# Crystallographic restriction without lattice invariance

## Statement

Let $R$ be a rotation through $\varphi$ ($0\le\varphi\le\pi$), either alone ($\sigma=+1$) or followed by reflection in the plane normal to its axis ($\sigma=-1$). Its trace is $\sigma+2\cos\varphi$.

**Restriction.** If $R$ maps a three-dimensional lattice onto itself, $2\cos\varphi$ is an integer. The only possibilities are rotations of order 1, 2, 3, 4, 6 and the rotoinversions $\bar1$, $m$, $\bar3$, $\bar4$, $\bar6$.

**Correction.** Drop this invariance, and let $R$ carry each primitive vector $\mathbf a_j$ to a chosen lattice point plus a miss $\mathbf u_j$. Let $A$ and $U$ have these vectors as columns. Define the mismatch tensor $E=UA^{-1}$ and its size $\eta=\max_{\mathbf x\ne0}|E\mathbf x|/|\mathbf x|$. Then

$$\sigma+2\cos\varphi=n+\operatorname{tr}E,\qquad \eta\ge\frac{\delta}{3},\tag{1}$$

where $n$ is an integer and $\delta$ is the distance of $2\cos\varphi$ from the nearest integer. Near an allowed angle $\varphi_0=\pi/3$, $\pi/2$ or $2\pi/3$ with $\sigma+2\cos\varphi_0=n$, to first order in $\operatorname{tr}E$,

$$\varphi-\varphi_0=-\frac{\operatorname{tr}E}{2\sin\varphi_0}.\tag{2}$$

## Where the assumption enters

Invariance makes each $R\mathbf a_j$ an integer combination of primitive vectors, so $RA=AM$ with an integer matrix $M$. Similar matrices have equal traces, hence $\sigma+2\cos\varphi=\operatorname{tr}M$ is an integer. This leaves $\varphi=0,\pi/3,\pi/2,2\pi/3,\pi$. A lattice is invariant under inversion, so an improper symmetry is the negative of an allowed rotation, which gives the five rotoinversions.

## Proof of the correction

Without invariance, $RA=AM+U$, where $M$ holds the integer coordinates of the chosen lattice points. Therefore

$$R=AMA^{-1}+E,$$

and the trace gives the equality in (1) with $n=\operatorname{tr}M$. In an orthonormal basis each diagonal element of $E$ has magnitude at most $\eta$, so $\delta\le|\operatorname{tr}E|\le3\eta$.

Subtracting $\sigma+2\cos\varphi_0=n$ leaves $2(\cos\varphi-\cos\varphi_0)=\operatorname{tr}E$. To first order the left side is $-2\sin\varphi_0\,(\varphi-\varphi_0)$, which gives (2).

## Size for the sulfur crown

An ideal $\mathrm{S_8}$ crown of symmetry $D_{4d}$, with radius $\rho$ and half-height $h$, has atoms at

$$\mathbf r_k=\left(\rho\cos\frac{k\pi}{4},\ \rho\sin\frac{k\pi}{4},\ (-1)^kh\right),$$

with $k$ taken modulo 8. The rotoreflection $S_8$ ($\varphi=\pi/4$, $\sigma=-1$) sends $\mathbf r_k$ to $\mathbf r_{k+1}$ and has trace $\sqrt2-1$.

The nearest integer is $n=0$, belonging to $\varphi_0=\pi/3$. The smallest possible correction to the trace is thus $\operatorname{tr}E=\delta=\sqrt2-1$, or 0.414. For it, (2) gives an angle shift of -13.7°, against the full difference $\pi/4-\pi/3$, or -15.0°.

By (1), the mismatch is at least 13.8 %. This bound contains neither cell dimensions nor the orientation of the crown, so it holds in orthorhombic sulfur: $S_8$ is a symmetry of the ideal molecule but cannot be one of the crystal.

For a definite mismatch, take a model primitive orthorhombic lattice with assumed edges $a$ = 8 Å, $b$ = 9 Å and $c$ = 5 Å along $x,y,z$, and the crown axis along $z$. Rounding the entries of $A^{-1}RA$ selects the nearest lattice points:

$$M=\begin{pmatrix}1&-1&0\\1&1&0\\0&0&-1\end{pmatrix}.$$

The misses are

$$\mathbf u_1=\left(\tfrac{a}{\sqrt2}-a,\ \tfrac{a}{\sqrt2}-b,\ 0\right),\qquad \mathbf u_2=\left(a-\tfrac{b}{\sqrt2},\ \tfrac{b}{\sqrt2}-b,\ 0\right),$$

of lengths 4.08 Å and 3.10 Å, and $\mathbf u_3=0$. Here $n=1$ and $\operatorname{tr}E=\sqrt2-2$. The largest eigenvalue of $E^{\mathsf T}E$ is $\eta^2$, which gives the model a mismatch of 53.7 %, or 3.89 times the lower bound.

The mismatch of the model lattice is compared with the bound $\delta/3$ as $\varphi$ varies about the $z$ axis, with $a$ = 8 Å and $b$ = 9 Å fixed and the nearest lattice points chosen at each angle. The bound falls to zero at the allowed angles $\pi/3$, $\pi/2$ and $2\pi/3$, but is 13.8 % at the crown's $\pi/4$. The model lies above it throughout and comes closest to invariance near $\pi/2$, where a mismatch of 12.5 % remains because $a\ne b$.

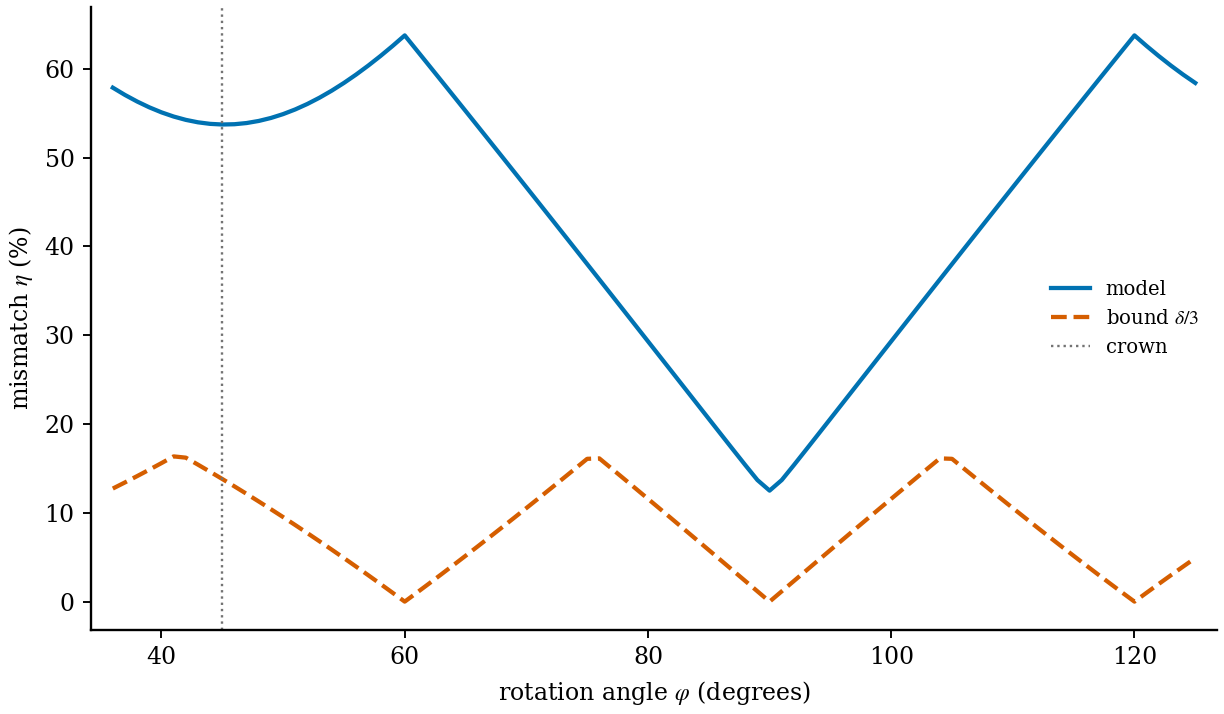

